## Capacitive turn-on loss of a half-bridge with unequal GaN transistors

### Problem

A point-of-load buck converter runs from a bus at $V$ = 12 V and switches at $f$ = 2 MHz. Its half-bridge consists of a small high-side GaN transistor (device 1) and a larger low-side one (device 2). Model each as a channel in parallel with a lossless output capacitance that depends on its drain–source voltage $u$:

$$C_k(u)=A_k+\frac{B_k}{(1+u/U_k)^2},\qquad k=1,2.$$

This form and the following parameters are assumed, so the results are those of the model.

| Device | $A_k$ (pF) | $B_k$ (pF) | $U_k$ (V) |
|---|---|---|---|
| 1 | 100 | 300 | 6 |
| 2 | 400 | 1200 | 8 |

Once per period, device 1 turns on and raises the switch-node voltage $v$ from 0 to $V$, while the channel of device 2 is off and a constant load current $I_L$ leaves the node. Take the bus voltage as constant, and loop inductance and conduction voltage drops as zero.

(a) Derive the capacitive energy $W$ dissipated in device 1 per turn-on. (b) Specialise it to identical transistors. (c) Evaluate $W$ and the corresponding power. (d) Compare $W$ with the sum of the stored energies.

### Solution

**(a)** Define the output charge and stored energy at the bus voltage:

$$Q_k=\int_0^V C_k(u)\,du,\qquad E_k=\int_0^V u\,C_k(u)\,du.$$

Device 2 sees the voltage $v$ and device 1 sees $V-v$. Kirchhoff's current law at the switch node gives the channel current of device 1,

$$i=I_L+\left[C_1(V-v)+C_2(v)\right]\frac{dv}{dt}.$$

During the rise, this channel dissipates

$$\int (V-v)\,i\,dt=I_L\int (V-v)\,dt+\int_0^V (V-v)\left[C_1(V-v)+C_2(v)\right]dv.$$

The first term is the load-current overlap loss. The second is $W$, which is independent of the waveform $v(t)$. Substituting $u=V-v$ turns its $C_1$ part into $E_1$, and its $C_2$ part is $Q_2V-E_2$. Hence

$$\boxed{W=E_1+Q_2V-E_2.}$$

Device 1 thus dissipates its own stored energy, plus the difference between the work $Q_2V$ done by the bus in charging device 2 and the energy $E_2$ stored there.

**(b)** For identical transistors, $E_1=E_2$ and $Q_1=Q_2=Q_\mathrm{oss}$, so

$$W=Q_\mathrm{oss}V,$$

whatever the shape of the capacitance curve.

**(c)** With $x_k=V/U_k$, integration gives

$$Q_k=A_kV+B_kU_k\frac{x_k}{1+x_k},$$

$$E_k=\frac12A_kV^2+B_kU_k^2\left[\ln(1+x_k)-\frac{x_k}{1+x_k}\right].$$

Using pF·V = pC and pF·V² = pJ, we obtain:

| Device | $x_k$ | $Q_k$ (nC) | $E_k$ (nJ) |
|---|---|---|---|
| 1 | 2 | 2.40 | 11.9 |
| 2 | 1.50 | 10.56 | 53.1 |

The bus does the work $Q_2V$ = 10.56 nC × 12 V = 126.7 nJ. Therefore

$W$ = 11.9 nJ + 126.7 nJ − 53.1 nJ = **85.5 nJ**,

and the power is $P=fW$ = 2 MHz × 85.5 nJ = **171 mW**. Charging the low-side capacitance accounts for 86% of this heat, all of which is released in the high-side channel.

**(d)** The difference between $W$ and $E_1+E_2$ is

$$Q_2V-2E_2=\int_0^V (V-2u)\,C_2(u)\,du=\int_0^{V/2}(V-2u)\left[C_2(u)-C_2(V-u)\right]du,$$

where the upper half of the interval has been reflected by $u\to V-u$. The difference vanishes for constant $C_2$ and is positive when $C_2$ falls with voltage, as it does here. The sum $E_1+E_2$ = 65.0 nJ underestimates $W$ by 24%.

The loss $W$ is compared with the sum $E_1+E_2$ in the figure as the bus voltage is varied, with $A_k$, $B_k$ and $U_k$ fixed at their tabulated values. The two nearly agree at low voltage, where $C_2$ changes little over the swing, and the gap widens as $V$ rises. At the marked 12 V, the low-side charging loss $Q_2V-E_2$ = 73.6 nJ alone exceeds both stored energies together.

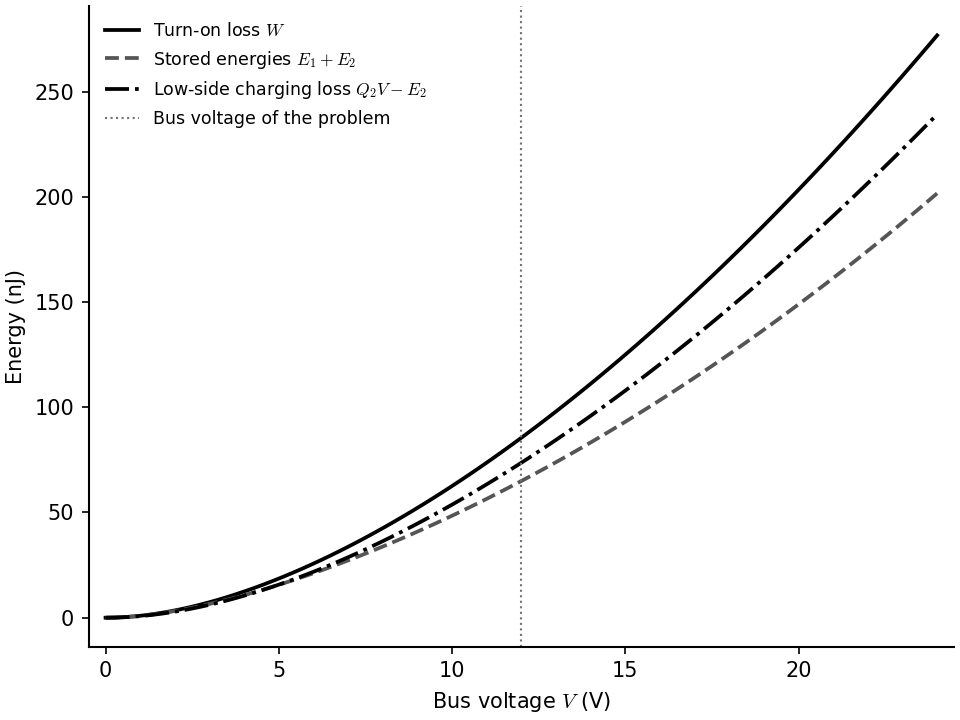

